# From the hypervirial theorem to Kramers' recursion and the diamagnetism of hydrogen 1s

## Question

For the bound states of one electron around a fixed nucleus of charge $Z$, I want to derive Kramers' recursion (atomic units)

$$\frac{s+1}{n^2}\langle r^s\rangle-\frac{2s+1}{Z}\langle r^{s-1}\rangle+\frac{s}{4Z^2}\left[(2l+1)^2-s^2\right]\langle r^{s-2}\rangle=0$$

from the hypervirial theorem $\langle[H,W]\rangle=0$ with $W=r^{s+1}p_r$. Three points stop me:

1. For which $s$ do the boundary terms at $r=0$ vanish?
2. The theorem is also stated for trial functions whose energy is stationary under $e^{i\eta W}$. But $r^{s+1}p_r$ is not Hermitian, so what does that mean here?
3. Does such a trial function obey the recursion too?

And how do I get from there to $\langle r^2\rangle$ and the diamagnetic susceptibility of hydrogen in its 1s state?

## Answer

In short: the recursion holds for real $s>-2l-1$. For trial functions, $W$ has to be replaced by its Hermitian part. The recursion uses the eigenvalue equation a second time, so a stationary trial function need not obey it.

### 1. Premises and conventions

The electron is nonrelativistic, the nucleus is fixed, and spin is left out. Atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$) are used up to the section on the susceptibility. Write

$$\psi=\frac{u(r)}{r}\,Y_{lm},\qquad \int_0^\infty u^2\,dr=1,\qquad \langle r^k\rangle=\int_0^\infty r^k u^2\,dr,$$

with $u$ real. The radial momentum is $p_r=-i\,\frac1r\frac{\partial}{\partial r}r$. Acting on $\psi$, it replaces $u$ by $-iu'$, so on radial functions $u$ it is $p=-i\,d/dr$. The radial Hamiltonian is

$$H=\frac{p^2}{2}+V,\qquad V=\frac{l(l+1)}{2r^2}-\frac Zr .$$

I take the solution of the Coulomb problem as known:

$$Hu=Eu,\qquad E=-\frac{Z^2}{2n^2},\qquad u=r^{l+1}e^{-Zr/n}P(r),$$

where $P$ is a polynomial of degree $n-l-1$ with $P(0)\neq0$. Thus $u$ behaves as $r^{l+1}$ at the origin and decays exponentially at large $r$.

Set $f=r^{s+1}$ and $W=fp$, with $s$ real and

$$s>-2l-1 .$$

Near the origin $r^{s-2}u^2$ behaves as $r^{2l+s}$, so this condition is what makes $\langle r^{s-2}\rangle$ finite. The other two moments in the recursion are then finite as well.

### 2. The hypervirial theorem for eigenstates

Let $H\psi=E\psi$ with real $E$ and normalised $\psi$. Suppose that $H$ can be moved to the left-hand factor:

$$\langle\psi|HW\psi\rangle=\langle H\psi|W\psi\rangle. \tag{1}$$

Then

$$\langle[H,W]\rangle=\langle H\psi|W\psi\rangle-\langle\psi|WH\psi\rangle=E\langle W\rangle-E\langle W\rangle=0. \tag{2}$$

Hermiticity of $W$ is not used. What has to be checked is (1).

For the radial problem put $\varphi=Wu=-ifu'$. The potential terms cancel, and two integrations by parts of the kinetic terms give

$$\int_\delta^R\left[u\,H\varphi-(Hu)\,\varphi\right]dr=-\frac12\Big[u\varphi'-u'\varphi\Big]_\delta^R .$$

At $R\to\infty$ the bracket vanishes exponentially. At the origin $u\sim r^{l+1}$, while $\varphi$ is bounded by a constant times $r^{l+s+1}$. Both products in the bracket are therefore bounded by a constant times $\delta^{2l+s+1}$, which tends to zero for $s>-2l-1$. The integrands are bounded near the origin by a constant times $r^{2l+s}$, so the integrals converge. Hence (1) holds, and (2) applies to $W=r^{s+1}p$. This settles the first point.

### 3. The theorem for stationary trial functions

Now let $\psi$ be a normalised trial function that need not be an eigenstate. Let $G$ be a Hermitian operator, and assume that $\psi$ and $G\psi$ are regular enough for the matrix elements below to exist and for $G$ and $H$ to be moved between the two factors. Consider the curve

$$\psi_\eta=\psi+i\eta\,G\psi,\qquad \eta\ \text{real}.$$

In its norm the linear terms $i\eta\langle\psi|G\psi\rangle-i\eta\langle G\psi|\psi\rangle$ cancel, so that $\langle\psi_\eta|\psi_\eta\rangle=1+\eta^2\|G\psi\|^2$. The energy along the curve therefore has the derivative

$$\left.\frac{d}{d\eta}\frac{\langle\psi_\eta|H\psi_\eta\rangle}{\langle\psi_\eta|\psi_\eta\rangle}\right|_{0}
=i\langle\psi|HG\psi\rangle-i\langle G\psi|H\psi\rangle=i\langle[H,G]\rangle. \tag{3}$$

If $G$ is self-adjoint and the energy can be differentiated along $e^{i\eta G}\psi$, that curve has the same tangent $iG\psi$ and the same derivative (3). So the energy is stationary under $e^{i\eta G}$ at $\eta=0$ exactly when $\langle[H,G]\rangle=0$.

The operator $W=fp$ has the formal adjoint $pf=fp-if'$, which differs from $W$ unless $s=-1$. Its Hermitian part is

$$G=\tfrac12(fp+pf)=fp-\tfrac i2f',\qquad iG=f\frac{d}{dr}+\tfrac12f'. \tag{4}$$

Thus $W=G+\frac i2f'$. For a real $u$ with the same behaviour at the two ends as above, the extra piece contributes nothing:

$$\langle[H,f']\rangle=\int_0^\infty (Hu)f'u\,dr-\int_0^\infty uf'(Hu)\,dr=0 .$$

The boundary term in moving $H$ here is proportional to $f''u^2$, which vanishes at both ends. Hence $\langle[H,W]\rangle=\langle[H,G]\rangle$ for real $u$. Stationarity is a statement about $G$, and the commutator may still be evaluated with the simpler $W$. This settles the second point.

### 4. The commutator

For a function $g(r)$, $[p,g]=-ig'$. Therefore

$$[H,f]=\tfrac12\left(p[p,f]+[p,f]p\right)=-\tfrac i2(pf'+f'p)=-if'p-\tfrac12f'',$$

where $pf'=f'p-if''$ was used in the last step. Also $[H,p]=[V,p]=iV'$. The product rule $[H,fp]=[H,f]p+f[H,p]$ then gives

$$[H,W]=-if'p^2-\tfrac12f''p+ifV'. $$

Multiplying by $i$ and taking the expectation value, (2) becomes

$$\langle f'p^2\rangle-\tfrac i2\langle f''p\rangle-\langle fV'\rangle=0. \tag{5}$$

### 5. Removing the momenta

Two terms in (5) still contain $p$.

**The term with $p^2$.** The eigenvalue equation says $p^2u=2(E-V)u$, so

$$\langle f'p^2\rangle=2E\langle f'\rangle-2\langle f'V\rangle. \tag{6}$$

**The term with $p$.** Since $u$ is real, $uu'=\frac12(u^2)'$, and one integration by parts gives

$$\langle f''p\rangle=-i\int_0^\infty f''uu'\,dr=-\frac i2\Big[f''u^2\Big]_0^\infty+\frac i2\int_0^\infty f'''u^2\,dr=\frac i2\langle f'''\rangle .$$

The boundary term behaves as $r^{2l+s+1}$ at the origin and vanishes. The contribution to (5) is $-\frac i2\cdot\frac i2\langle f'''\rangle=+\frac14\langle f'''\rangle$.

Equation (5) is now a relation between functions of $r$ alone:

$$2E\langle f'\rangle-2\langle f'V\rangle-\langle fV'\rangle+\tfrac14\langle f'''\rangle=0. \tag{7}$$

### 6. Inserting the Coulomb potential

With $f=r^{s+1}$,

$$f'=(s+1)r^s,\qquad f'''=(s+1)s(s-1)r^{s-2},\qquad V'=-\frac{l(l+1)}{r^3}+\frac{Z}{r^2}.$$

Collect the powers of $r$ in (7):

- $r^s$ has the coefficient $2E(s+1)=-\dfrac{Z^2}{n^2}(s+1)$.
- $r^{s-1}$ has the coefficient $2Z(s+1)-Z=Z(2s+1)$.
- $r^{s-2}$ has the coefficient $-(s+1)l(l+1)+l(l+1)+\frac14s(s^2-1)$. This equals $-\frac s4\left[4l(l+1)+1-s^2\right]=-\frac s4\left[(2l+1)^2-s^2\right]$.

Dividing the sum by $-Z^2$ gives

$$\boxed{\frac{s+1}{n^2}\langle r^s\rangle-\frac{2s+1}{Z}\langle r^{s-1}\rangle+\frac{s}{4Z^2}\left[(2l+1)^2-s^2\right]\langle r^{s-2}\rangle=0,\quad s>-2l-1} \tag{8}$$

### 7. The moments that follow

**Upwards.** The recursion starts itself, because $\langle r^0\rangle=1$ and the last term vanishes at $s=0$:

$$s=0:\quad \langle r^{-1}\rangle=\frac{Z}{n^2}.$$

$$s=1:\quad \frac{2}{n^2}\langle r\rangle-\frac3Z+\frac{l(l+1)}{Z^2}\langle r^{-1}\rangle=0
\ \Rightarrow\ \langle r\rangle=\frac{3n^2-l(l+1)}{2Z}.$$

$$s=2:\quad \frac{3}{n^2}\langle r^2\rangle-\frac5Z\langle r\rangle+\frac{4l(l+1)-3}{2Z^2}=0,$$

and, on inserting $\langle r\rangle$,

$$\langle r^2\rangle=\frac{n^2}{2Z^2}\left[5n^2+1-3l(l+1)\right]. \tag{9}$$

**Downwards.** The factor $s$ that starts the upward branch also removes $\langle r^{-2}\rangle$ from the equation at $s=0$. The Hellmann-Feynman theorem supplies this moment. Let $l>-\frac12$ vary continuously while $k=n-l-1$ stays a fixed integer. The solution keeps its form, with $E=-Z^2/[2(k+l+1)^2]$. Differentiating $E=\int uHu\,dr$ gives

$$\frac{dE}{dl}=\left\langle\frac{\partial H}{\partial l}\right\rangle+2E\int_0^\infty u\,\frac{\partial u}{\partial l}\,dr .$$

The boundary term in moving $H$ is proportional to $u^2\,\partial_r(\partial_l\ln u)$. It behaves as $r^{2l+1}$ at the origin and vanishes. The last integral is zero because the norm is fixed. With $\partial H/\partial l=(l+\frac12)/r^2$ and $dE/dl=Z^2/n^3$,

$$\langle r^{-2}\rangle=\frac{Z^2}{n^3(l+\frac12)} .$$

For $l\geq1$ the value $s=-1$ is allowed in (8), and it yields

$$\langle r^{-3}\rangle=\frac{Z\langle r^{-2}\rangle}{l(l+1)}=\frac{Z^3}{n^3\,l(l+\frac12)(l+1)} .$$

### 8. A stationary trial function that breaks the recursion

For the third point, take $l=0$ and the Gaussian trial function $u\propto re^{-ar^2}$. Its energy and mean radius are

$$E(a)=\frac{3a}{2}-2Z\sqrt{\frac{2a}{\pi}},\qquad \langle r\rangle=\frac{2}{\sqrt{2\pi a}},$$

where the first term of $E$ is the kinetic energy. Choose $a$ so that the energy is stationary for the generator with $s=1$, that is $f=r^2$. With $p^2u=(6a-4a^2r^2)u$, $\langle r^3\rangle=\langle r\rangle/a$ and $\langle p\rangle=0$, the left side of (5) becomes

$$\langle 2r\,p^2\rangle-i\langle p\rangle-Z=4a\langle r\rangle-Z .$$

It vanishes for

$$a=\frac{\pi Z^2}{32},\qquad\text{where}\qquad E=-\left(\frac12-\frac{3\pi}{64}\right)Z^2,\qquad \langle r\rangle=\frac{8}{\pi Z}.$$

For this Gaussian $\langle[H,G]\rangle=0$, so by (3) its energy is stationary along $\psi+i\eta\,G\psi$ with the generator of $s=1$.

Now try the recursion at the same $s=1$, with $1/n^2$ written as $-2E/Z^2$. It would demand

$$-\frac{4E\langle r\rangle}{Z}=3 .$$

The Gaussian gives $16/\pi-\frac32$, that is 3.59, instead. Equation (5) holds here, and the step that fails is (6): its left side is $Z$, its right side $\left(\frac{11}{2}-\frac{16}{\pi}\right)Z$. Stationarity secures $\langle[H,G]\rangle=0$, and the recursion needs (6) as well.

The exponent $a$ of the Gaussian is varied in the plot, at fixed $Z=1$, $l=0$ and $s=1$; the curves are the left sides of (5) and of the recursion with $1/n^2=-2E/Z^2$. The first crosses zero at $a=\pi/32$, that is 0.0982, and the second only at 0.191, so no single $a$ satisfies both.

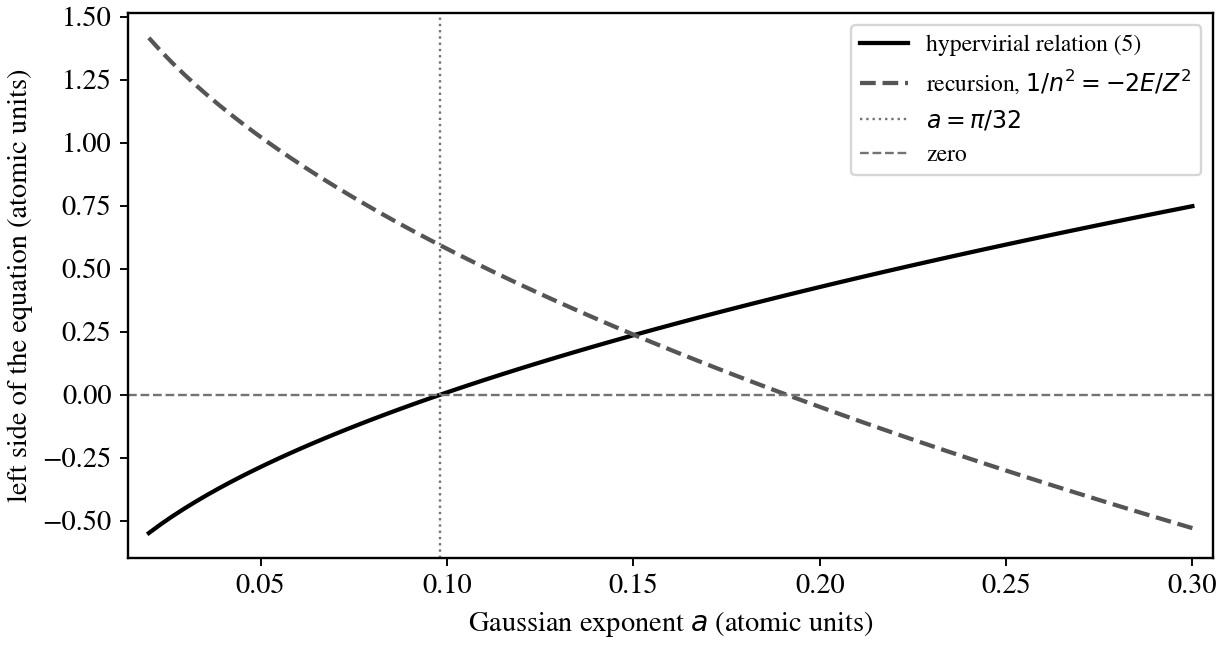

### 9. The diamagnetic susceptibility of H 1s

From here on the units are SI, with electron charge $-e$ and electron mass $m_e$. In a uniform field $B$ along $z$, choose $\mathbf A=\frac12\mathbf B\times\mathbf r$ with the origin at the nucleus. Expanding $(\mathbf p+e\mathbf A)^2/2m_e$ gives

$$H(B)=H(0)+\frac{eB}{2m_e}L_z+\frac{e^2B^2}{8m_e}(x^2+y^2).$$

The 1s state satisfies $L_z\psi=0$. The linear term therefore changes neither the energy nor, to first order in $B$, the wave function. The second derivative of the energy is then the expectation value of the second derivative of $H$:

$$\left.\frac{d^2E}{dB^2}\right|_0=\frac{e^2}{4m_e}\langle x^2+y^2\rangle=\frac{e^2}{6m_e}\langle r^2\rangle ,$$

where $\langle x^2+y^2\rangle=\frac23\langle r^2\rangle$ by spherical symmetry. The induced moment is $-dE/dB$. Define the susceptibility per atom as $\mu_0$ times the derivative of this moment with respect to the applied field at $B=0$:

$$\chi_{\rm at}=-\mu_0\left.\frac{d^2E}{dB^2}\right|_0=-\frac{\mu_0e^2}{6m_e}\langle r^2\rangle. \tag{10}$$

For $n=1$, $l=0$, $Z=1$, equation (9) gives $\langle r^2\rangle=3$ in atomic units, or $3a_0^2$ with the Bohr radius $a_0$. Using $\mu_0e^2/(4\pi m_e)=\alpha^2a_0$, with $\alpha$ the fine-structure constant,

$$\chi_{\rm at}=-\frac{\mu_0e^2a_0^2}{2m_e}=-2\pi\alpha^2a_0^3 .$$

**Numbers.** Consider the hydrogen atoms in a model process plasma. They are taken as independent and all in the 1s state, with an assumed density $n_{\rm H}$ of 10¹⁴ cm⁻³. The orbital diamagnetism of these atoms is the quantity computed; spin and the other plasma species are not included.

| Quantity | Formula | Value |
|---|---|---|
| Mean square radius | $3a_0^2$ | 0.840 Å² |
| Susceptibility per atom | $\chi_{\rm at}$ | −4.96 × 10⁻³⁵ m³ |
| Molar susceptibility | $N_A\chi_{\rm at}$ | −2.99 × 10⁻¹¹ m³/mol |
| Contribution to the volume susceptibility | $n_{\rm H}\chi_{\rm at}$ | −4.96 × 10⁻¹⁵ |

The first three values follow from the hydrogenic 1s state and the physical constants. The last one also contains the assumed density and belongs to the model plasma.